# Hall effect and conductivity in the random-phase model of a liquid semiconductor

**Student:** I am given liquid tellurium with an n-type Hall coefficient and a p-type thermopower. One of the two signs must be wrong about the carriers.

**Lecturer:** That presumes both signs count carriers. Let us derive them in a model where neither does. The premises are:

1. Electrons of charge $-e$ do not interact. Each site has one orbital and a volume $a^3$, so $N_s$ sites fill $V=N_sa^3$.
2. Each site has $z$ neighbours at distance $a$. The transfer element between neighbours is $H_{ij}=-J$ with $J>0$, and other transfers vanish.
3. Each site belongs to $\tau$ equilateral triangles of mutual neighbours. Bonds and triangles are oriented isotropically.
4. States near the Fermi energy $E_F$ are extended, with random phases from site to site. Averages over two different states factorise.
5. The electrons are degenerate: the density of states varies little over $k_BT$.

$N(E)$ is the density of states per volume, energy and spin. Per site it is $\rho(E)=a^3N(E)$.

**Student:** What does "random phases" mean in a formula?

**Lecturer:** Define $A(E)=\delta(E-H)$, so that $A_{ij}=\sum_n c_i^n c_j^{n*}\,\delta(E-E_n)$. Its average is $A_{ii}=\rho(E)$ on a site, and at leading order $A_{ij}=0$ for $i\ne j$.

## The longitudinal conductivity

**Lecturer:** The Kubo formula for a static field, with a factor 2 for spin, is

$$\sigma_{\alpha\beta}=-\frac{2i\hbar e^2}{V}\sum_{nm}\frac{f_n-f_m}{E_n-E_m}\,\frac{v^\alpha_{nm}v^\beta_{mn}}{E_n-E_m+i0}.$$

Here $f$ is the Fermi function. Use $1/(x+i0)=P(1/x)-i\pi\delta(x)$. For $\alpha=\beta=x$ the product $|v^x_{nm}|^2$ is symmetric in $n,m$, while $(f_n-f_m)/(E_n-E_m)^2$ is antisymmetric. The principal part therefore cancels, and

$$\sigma=\frac{2\pi\hbar e^2}{V}\int dE\left(-\frac{\partial f}{\partial E}\right)\mathrm{Tr}[A v^xA v^x].$$

The velocity is $v^x=(i/\hbar)[H,x]$, so $v^x_{ij}=(i/\hbar)H_{ij}(x_j-x_i)$. With $A$ diagonal,

$$\mathrm{Tr}[Av^xAv^x]=\rho^2\sum_{i\neq j}|v^x_{ij}|^2=\rho^2N_s\,z\,\frac{J^2}{\hbar^2}\,\frac{a^2}{3},$$

because isotropy gives $\langle(x_j-x_i)^2\rangle=a^2/3$. Since $N_s/V=1/a^3$, the degenerate limit is

$$\boxed{\sigma=\frac{2\pi}{3}\,\frac{e^2}{\hbar a}\,z\,\bigl(Ja^3N\bigr)^2}\qquad N=N(E_F).$$

**Student:** Why two factors of $N$?

**Lecturer:** The trace needs a state at $E_F$ on each end of the bond. Each end supplies one factor $\rho$.

## Why the Hall effect needs three sites

**Student:** Then put in a magnetic field and repeat the calculation with $v^x$ and $v^y$.

**Lecturer:** A field $B$ along $z$ multiplies the transfers by Peierls phases,

$$H_{ij}=-J\exp\left(-\frac{ie}{\hbar}\int_{\mathbf R_j}^{\mathbf R_i}\mathbf A\cdot d\mathbf l\right),$$

where $\mathbf A$ is the vector potential. With a diagonal $A(E)$ the electron goes from $i$ to $j$ and back, and $H_{ij}H_{ji}=J^2$ has lost the phase.

**Student:** So completely random phases give no Hall effect. The model fails.

**Lecturer:** Its leading term gives none. We need the first correlation between neighbours. Let the average local Green function be

$$g(E)=\int\frac{\rho(E')\,dE'}{E-E'+i0}=\Lambda(E)-i\pi\rho(E).$$

As a sixth premise, keep the direct path between neighbours, $G_{ij}=g\,H_{ij}\,g$, and drop longer paths. Each conductivity is thus taken at its lowest nonvanishing order in $J$. Since $A=(G^\dagger-G)/(2\pi i)$,

$$A_{ij}=\kappa H_{ij},\qquad \kappa=-\frac1\pi\,\mathrm{Im}\,g^2=2\Lambda\rho .$$

Two velocities and one such correlation close a triangle.

**Student:** With which phase?

**Lecturer:** Label the corners 1, 2, 3, and let $S$ be the signed area of the projection on the $xy$ plane, positive if $1\to2\to3$ runs anticlockwise seen from $+z$. The product $H_{12}H_{23}H_{31}$ contains the line integral along $1\to3\to2\to1$, which is $-BS$. Hence

$$H_{12}H_{23}H_{31}=-J^3e^{i\varphi},\qquad \varphi=\frac{eBS}{\hbar}.$$

## The trace over one triangle

**Lecturer:** We need $\mathrm{Tr}[A(E_1)v^xA(E_2)v^y]$. Write $\rho_1=\rho(E_1)$, and so on. If the first $A$ is diagonal at corner $i$ and the second lies on bond $jk$, the term is

$$\frac{\rho_1\kappa_2}{\hbar^2}\,H_{ij}H_{jk}H_{ki}\,(x_j-x_i)(y_k-y_i).$$

The factor $i^2=-1$ has been absorbed by reversing $y_i-y_k$. Now add the opposite circulation, which has $j$ and $k$ exchanged and the complex conjugate phase. The part odd in $\varphi$ is

$$-iJ^3\sin\varphi\,\bigl[(x_j-x_i)(y_k-y_i)-(x_k-x_i)(y_j-y_i)\bigr]=-2iSJ^3\sin\varphi,$$

times $\rho_1\kappa_2/\hbar^2$. Three corners give a factor 3.

**Student:** And when the first $A$ is the one on a bond?

**Lecturer:** Then the second is diagonal at $j$, and the vectors start from $j$:

$$\frac{\kappa_1\rho_2}{\hbar^2}\,H_{ij}H_{jk}H_{ki}\,(x_i-x_j)(y_k-y_j).$$

The antisymmetric product of $\mathbf R_i-\mathbf R_j$ and $\mathbf R_k-\mathbf R_j$ is $-2S$, so the sign reverses. Together,

$$T_{\rm odd}=-\frac{6i}{\hbar^2}\,J^3S\sin\varphi\,(\rho_1\kappa_2-\kappa_1\rho_2).$$

**Student:** You dropped the even part.

**Lecturer:** It is symmetric in $x$ and $y$, and its average over rotations about the field vanishes. The delta-function part of Kubo's formula sets $E_1=E_2$, where $T_{\rm odd}=0$. What remains is the principal part:

$$\sigma_{xy}=-\frac{12e^2J^3}{\hbar V}\,\mathcal I\sum_\triangle S\sin\varphi,$$

$$\mathcal I=\iint dE_1dE_2\,\frac{f_1-f_2}{(E_1-E_2)^2}\,(\rho_1\kappa_2-\kappa_1\rho_2).$$

## From all occupied states to the Fermi energy

**Student:** That integral contains every occupied state, and $\Lambda$ as well. I don't see $N(E_F)$.

**Lecturer:** It will appear. Cut out $|E_1-E_2|<\delta$. Both the bracket and $f_1-f_2$ change sign when the energies are exchanged, so the $f_1$ and $f_2$ terms are equal, and

$$\mathcal I=2\int dE_1f_1\int dE_2\,\frac{\rho_1\kappa_2-\kappa_1\rho_2}{(E_1-E_2)^2}.$$

For a smooth function $h$, integration by parts gives, as $\delta\to0$,

$$\int_{|E_1-E_2|>\delta}\frac{h(E_2)\,dE_2}{(E_1-E_2)^2}=\frac{2h(E_1)}{\delta}-\frac{d}{dE_1}P\!\int\frac{h(E_2)\,dE_2}{E_1-E_2}.$$

The $1/\delta$ terms are $2\rho_1\kappa_1/\delta$ and $-2\kappa_1\rho_1/\delta$, and they cancel.

**Student:** You still need the principal-value integrals.

**Lecturer:** For $h=\rho$ it is $\Lambda$ by definition. For $h=\kappa$, note that $g$ is analytic in the upper half-plane and decays at large $|E|$. So does $g^2$, whose imaginary part is $-\pi\kappa$. The Kramers–Kronig relation then gives its real part, $\Lambda^2-\pi^2\rho^2$. The inner integral becomes

$$-\rho\frac{d}{dE}(\Lambda^2-\pi^2\rho^2)+2\Lambda\rho\frac{d\Lambda}{dE}=2\pi^2\rho^2\frac{d\rho}{dE}=\frac{2\pi^2}{3}\frac{d\rho^3}{dE}.$$

Every $\Lambda$ has cancelled. Integrate by parts once more:

$$\mathcal I=\frac{4\pi^2}{3}\int dE\left(-\frac{\partial f}{\partial E}\right)\rho^3\;\to\;\frac{4\pi^2}{3}\,\rho^3(E_F).$$

## The Hall mobility and its sign

**Lecturer:** To first order in $B$, $\sin\varphi=eBS/\hbar$. An equilateral triangle has area $\sqrt3a^2/4$. Its projection carries the cosine of the angle between its normal and the field, so

$$\langle S^2\rangle=\frac{3a^4}{16}\cdot\frac13=\frac{a^4}{16}.$$

There are $N_s\tau/3$ triangles, since each has three corners. Therefore

$$\sigma_{xy}=-16\pi^2\,\frac{e^3BJ^3\rho^3}{\hbar^2}\cdot\frac{\tau}{3a^3}\cdot\frac{a^4}{16}=-\frac{\pi^2\tau}{3}\,\frac{e^3aB}{\hbar^2}\,(Ja^3N)^3.$$

Define the Hall mobility as $\mu_H=|\sigma_{xy}|/(\sigma B)$. Division by $\sigma$ gives

$$\boxed{\mu_H=\frac{\pi\tau}{2z}\,\frac{ea^2}{\hbar}\,Ja^3N}$$

**Student:** And the Hall coefficient?

**Lecturer:** Set $R_H=E_y/(j_xB)$ with $j_y=0$. By isotropy $\sigma_{yx}=-\sigma_{xy}$, so $E_y=(\sigma_{xy}/\sigma)E_x$. To first order in $B$, $j_x=\sigma E_x$. Hence

$$\boxed{R_H=\frac{\sigma_{xy}}{B\sigma^2}=-\frac{3\tau}{4z^2}\,\frac{1}{eJN}}$$

**Student:** For free electrons I would get $-1/(n_ee)$, with $n_e$ the electron density, so a minus sign means electrons. If I fill the band nearly to the top, surely yours turns positive.

**Lecturer:** Look for the filling in the formula. It enters through $N(E_F)$, which is positive wherever there are states. The sign comes from the product of three transfers, $(-J)^3<0$. Reverse the sign of all transfers and the Hall coefficient becomes positive; move $E_F$ through the band and it stays negative.

## Scaling with the density of states

**Lecturer:** Let $N_{\rm free}$ be the free-electron density of states per spin at the same electron density, and let $g_N=N/N_{\rm free}$. Hold $J$, $a$, $z$, $\tau$ and the electron density fixed. Then

$$\sigma\propto g_N^2,\qquad \mu_H\propto g_N,\qquad |R_H|\propto\frac1{g_N}\propto\sigma^{-1/2}.$$

**Student:** The thermopower must still know about holes.

**Lecturer:** It knows about a slope. For degenerate electrons with elastic scattering, Mott's formula reads

$$\mathcal S=-\frac{\pi^2k_B^2T}{3e}\,\frac{d\ln\sigma(E)}{dE}\bigg|_{E_F}=-\frac{2\pi^2k_B^2T}{3e}\,\frac{1}{N}\frac{dN}{dE}\bigg|_{E_F}.$$

The second form uses $\sigma(E)\propto N^2(E)$ with $J$, $a$ and $z$ independent of energy. If $N$ falls with energy at $E_F$, the thermopower is positive. The Hall coefficient is negative all the same.

The thermopower takes its sign from the slope of $N$, while the Hall coefficient keeps the sign of $(-J)^3$, as the plot shows when $E_F$ moves through a band. For illustration it assumes $N(E)\propto\sqrt{1-E^2/W^2}$ with half-width $W$, holds $J$, $a$, $z$, $\tau$ and $T$ fixed, and scales $N$ and $R_H$ by their magnitudes at the band centre and $\mathcal S$ by $\mathcal S_0=2\pi^2k_B^2T/(3eW)$. The thermopower changes sign at the maximum of $N$, but $R_H$ stays negative on both sides and is smallest in magnitude there.

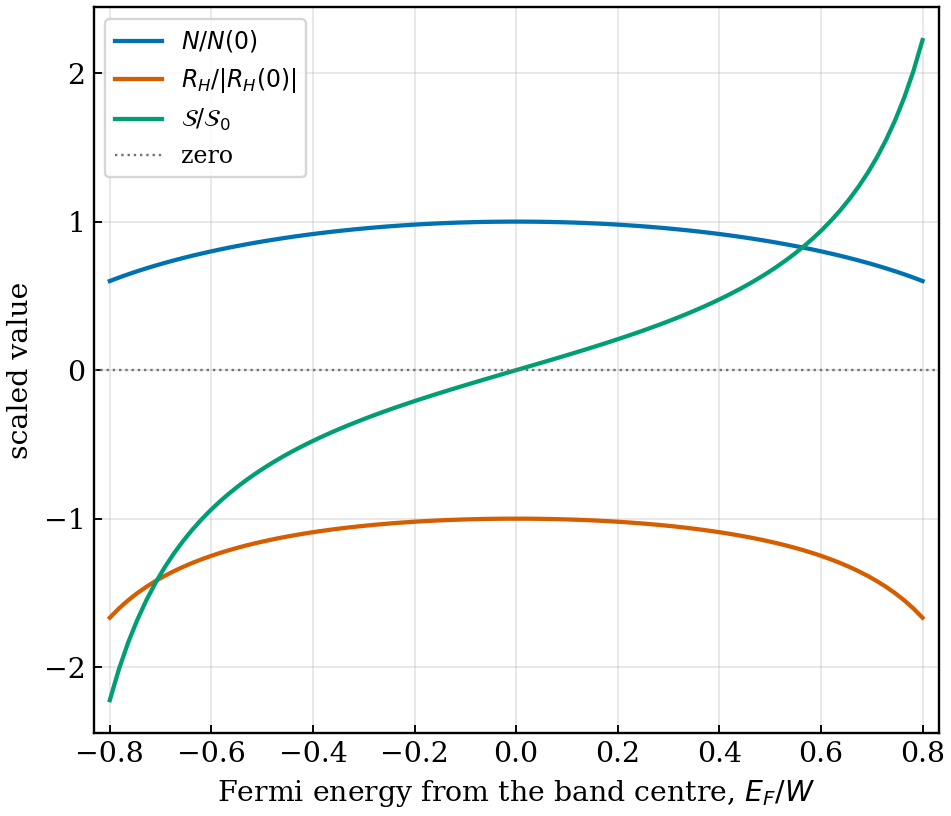

## Numerical illustration: molten tellurium

**Student:** Put numbers in, for a molten tellurium layer in a memory cell.

**Lecturer:** As a model, then. Take the melt at 800 K and assume $a=$ 0.3 nm, $J=$ 0.6 eV, $z=$ 6, $\tau=$ 6 and one electron per site. The free-electron reference is

$$N_{\rm free}=\frac{m_ek_F}{2\pi^2\hbar^2},\qquad k_F=\frac{(3\pi^2)^{1/3}}{a},$$

which gives 6.86 × 10²¹ eV⁻¹ cm⁻³ per spin. Assume two values of $g_N$ and insert them in the boxed formulas:

| Quantity | First case | Second case |
|---|---|---|
| $g_N$ (assumed) | 0.7 | 0.35 |
| $Ja^3N$ | 0.0777 | 0.0389 |
| $\sigma$ (S/cm) | 616 | 154 |
| $\mu_H$ (cm² V⁻¹ s⁻¹) | 0.167 | 0.0835 |
| $R_H$ (m³/C) | −2.71 × 10⁻¹⁰ | −5.42 × 10⁻¹⁰ |

Halving $g_N$ divides $\sigma$ by four and doubles $|R_H|$.

**Student:** And the thermopower?

**Lecturer:** Assume $d\ln N/dE=$ −1 eV⁻¹ at $E_F$ in both cases. Over $k_BT$ this changes $\ln N$ by 0.0689 in magnitude, less than one tenth, in line with the fifth premise. Mott's formula gives $\mathcal S=$ 3.91 × 10⁻⁵ V/K, with a positive sign.

**Student:** So one model melt is n-type in the Hall effect and p-type in the thermopower, with a single kind of carrier.

**Lecturer:** Yes. The first sign reports the product of transfers around a triangle, and the second reports the slope of the density of states.